\section*{Steady chemical oxide in a bath that also dissolves it}

\subsection*{Model and solution}

A flat silicon sidewall carries a uniform oxide of thickness $x$. The oxide grows at the rate $k e^{-x/L}$ and dissolves at the rate $R$, with $k$, $R$ and $L$ positive and constant, $k>R$ and initial thickness $x_0\ge 0$:
\begin{equation}
\frac{dx}{dt}=k e^{-x/L}-R .
\label{rate}
\end{equation}
With $u=e^{x/L}$, the chain rule turns this into the linear equation $du/dt=(k-Ru)/L$, so
\begin{equation}
e^{x/L}=\frac{k}{R}+\left(e^{x_0/L}-\frac{k}{R}\right)e^{-Rt/L}.
\label{sol}
\end{equation}
As $t\to\infty$ the thickness tends to
\begin{equation}
x_s=L\ln\frac{k}{R}.
\label{steady}
\end{equation}

\subsection*{Dimensional analysis}

The six quantities $x,t,k,R,L,x_0$ contain two dimensions, length and time, which leaves four groups:
\begin{equation}
\xi=\frac{x}{L},\quad \tau=\frac{Rt}{L},\quad \kappa=\frac{k}{R},\quad \xi_0=\frac{x_0}{L}.
\end{equation}
Equation (\ref{rate}) becomes $d\xi/d\tau=\kappa e^{-\xi}-1$. Lengths scale with $L$ and times with $L/R$. Doubling $R$ while $k>2R$ lowers $x_s$ by $L\ln 2$ and halves $L/R$.

\subsection*{Time and $L$}

For a bare start, $x_0=0$, equation (\ref{sol}) reads $e^{\xi}=1+(\kappa-1)(1-e^{-\tau})$. Expanding the logarithm to second order in $t$ gives
\begin{equation}
x=(k-R)t-\frac{k(k-R)t^2}{2L}+\dots
\label{short}
\end{equation}
The correction is $kt/(2L)$ times the leading term, so linear growth ends on the scale $t_1=L/k$. Large $L$ at fixed $t$, $k$ and $R$ gives the same expansion.

At long times, for any fixed $x_0$, expansion in $e^{-\tau}$ gives
\begin{equation}
x=x_s-L\left(1-\frac{e^{x_0/L}}{\kappa}\right)e^{-Rt/L}+\dots
\label{long}
\end{equation}
The relaxation time is $t_2=L/R$. For a bare start, small $L$ at fixed $t>0$ also leads to (\ref{long}), with $x_s$ proportional to $L$.

\subsection*{Dissolution rate $R$}

Let $R\to0$ at fixed $t$, $k$ and $L$, from a bare start, and set $s=kt/L$. Then $e^{\xi}=1+s-\tau(1+s/2)+\dots$, hence
\begin{equation}
x=L\ln(1+s)-Rt\,\frac{2+s}{2(1+s)}+\dots
\label{log}
\end{equation}
For $t_1\ll t\ll t_2$ the leading form is $L\ln(kt/L)$. It meets $x_s$ at $t=t_2$. The logarithmic window has the width ratio $t_2/t_1=\kappa$, so it needs $\kappa\gg1$.

At the other end, $R\to k$ from below, put $\varepsilon=\kappa-1$. At fixed $\tau$ the bare start gives
\begin{equation}
x=L\left[\varepsilon(1-e^{-\tau})-\frac{\varepsilon^2}{2}(1-e^{-\tau})^2+\dots\right].
\label{threshold}
\end{equation}
Here $t_1$ and $t_2$ merge.

\subsection*{Growth rate $k$}

The small-$k$ end of the range $k>R$ is (\ref{threshold}). For large $k$ at fixed $R$, $L$, $x_0$ and $t>0$, factoring $\kappa(1-e^{-\tau})$ out of (\ref{sol}) gives
\begin{equation}
x=L\ln\kappa+L\ln(1-e^{-\tau})+\frac{L e^{x_0/L}}{\kappa(e^{\tau}-1)}+\dots
\end{equation}
The initial thickness enters through the last term, which is small when $\kappa(e^{\tau}-1)\gg e^{x_0/L}$.

\subsection*{Initial thickness $x_0$}

For $x_0\ll L$, differentiating (\ref{sol}) with respect to $x_0$ gives
\begin{equation}
x=x_{\rm bare}+x_0\frac{e^{-\tau}}{\kappa-(\kappa-1)e^{-\tau}}+\dots,
\end{equation}
where $x_{\rm bare}$ is the solution for $x_0=0$. For large $x_0$, factoring out $e^{\xi_0-\tau}$ gives
\begin{equation}
x=x_0-Rt+L\kappa e^{-x_0/L}(e^{\tau}-1)+\dots
\label{thick}
\end{equation}
The film thins linearly until $e^{\xi_0-\tau}=\kappa$, which places the crossover at
\begin{equation}
t_c=\frac{x_0-x_s}{R}.
\end{equation}

\subsection*{Silicon loss}

Integrating (\ref{rate}) gives the total oxide formed, $x-x_0+Rt$. If each volume of consumed silicon forms $v$ volumes of oxide, the sidewall recedes by
\begin{equation}
h=\frac{x-x_0+Rt}{v}.
\label{loss}
\end{equation}
At steady thickness silicon is still lost at the rate $R/v$. For a bare start with $x$ set to $x_s$, retained and dissolved oxide are equal at $t=x_s/R$.

\subsection*{Numbers for a model Si(110) sidewall}

For an ammonia--peroxide clean at 60 $^\circ$C the model takes the assumed values $k=$ 0.6 nm/s, $R=$ 0.003 nm/s, $L=$ 0.15 nm and $v=$ 2.2. The results belong to this model. They are $\kappa=$ 200, $x_s=$ 0.795 nm, $t_1=$ 0.250 s and $t_2=$ 50 s. Doubling $R$ lowers $x_s$ by 0.104 nm.

The oxide grown from a bare start first follows the law without dissolution, $L\ln(1+kt/L)$, then falls below it around $t_2$ and levels off at $x_s$. Both thicknesses are plotted against time on a logarithmic axis, with $k=$ 0.6 nm/s, $R=$ 0.003 nm/s and $L=$ 0.15 nm held fixed; $R$ enters only the full solution. Well inside the window between $t_1$ and $t_2$ the growth appears as a nearly straight line.

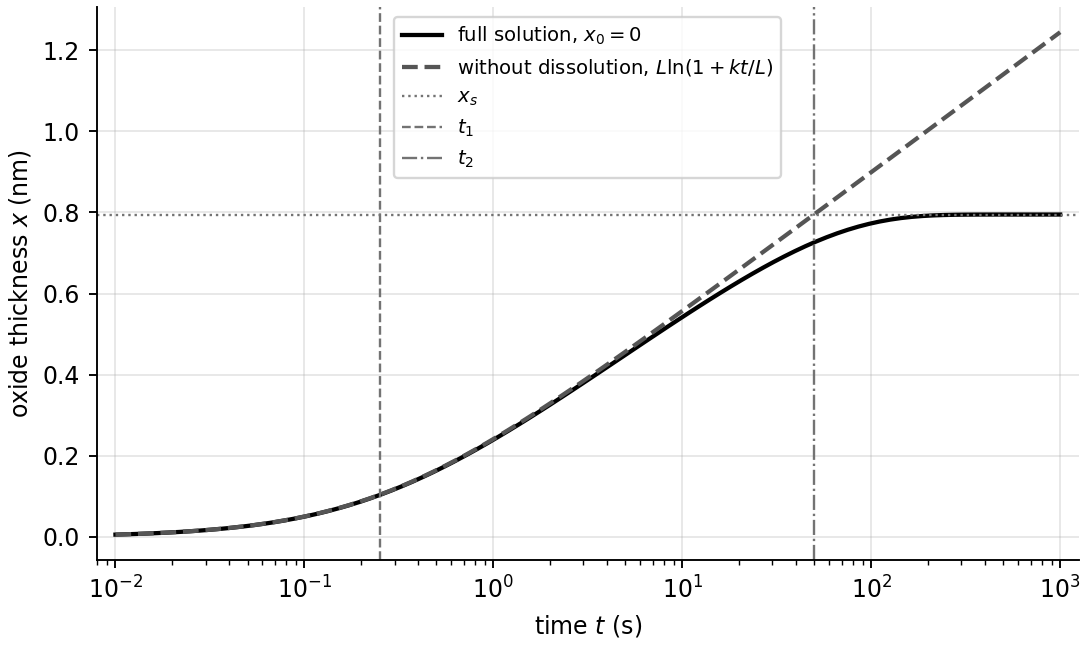

The table compares (\ref{sol}) with the limiting forms, including their corrections.

\begin{center}
\begin{tabular}{llll}
$x_0$ (nm) & $t$ (s) & $x$ from (\ref{sol}) (nm) & limiting form (nm)\\
\hline
0 & 0.05 & 0.0272 & 0.0269, from (\ref{short})\\
0 & 5 & 0.4489 & 0.4488, from (\ref{log})\\
0 & 150 & 0.7871 & 0.7873, from (\ref{long})\\
2 & 200 & 1.4026 & 1.4026, from (\ref{thick})
\end{tabular}
\end{center}

An initial oxide of 2 nm has its crossover at $t_c=$ 402 s, within a clean of 600 s. At the end of that clean the film is 0.795 nm thick from a bare start and 0.798 nm thick from the 2 nm start. By (\ref{loss}) the silicon losses are 1.18 nm and 0.272 nm: the thicker initial oxide reduces the loss, while the two final thicknesses agree within one percent.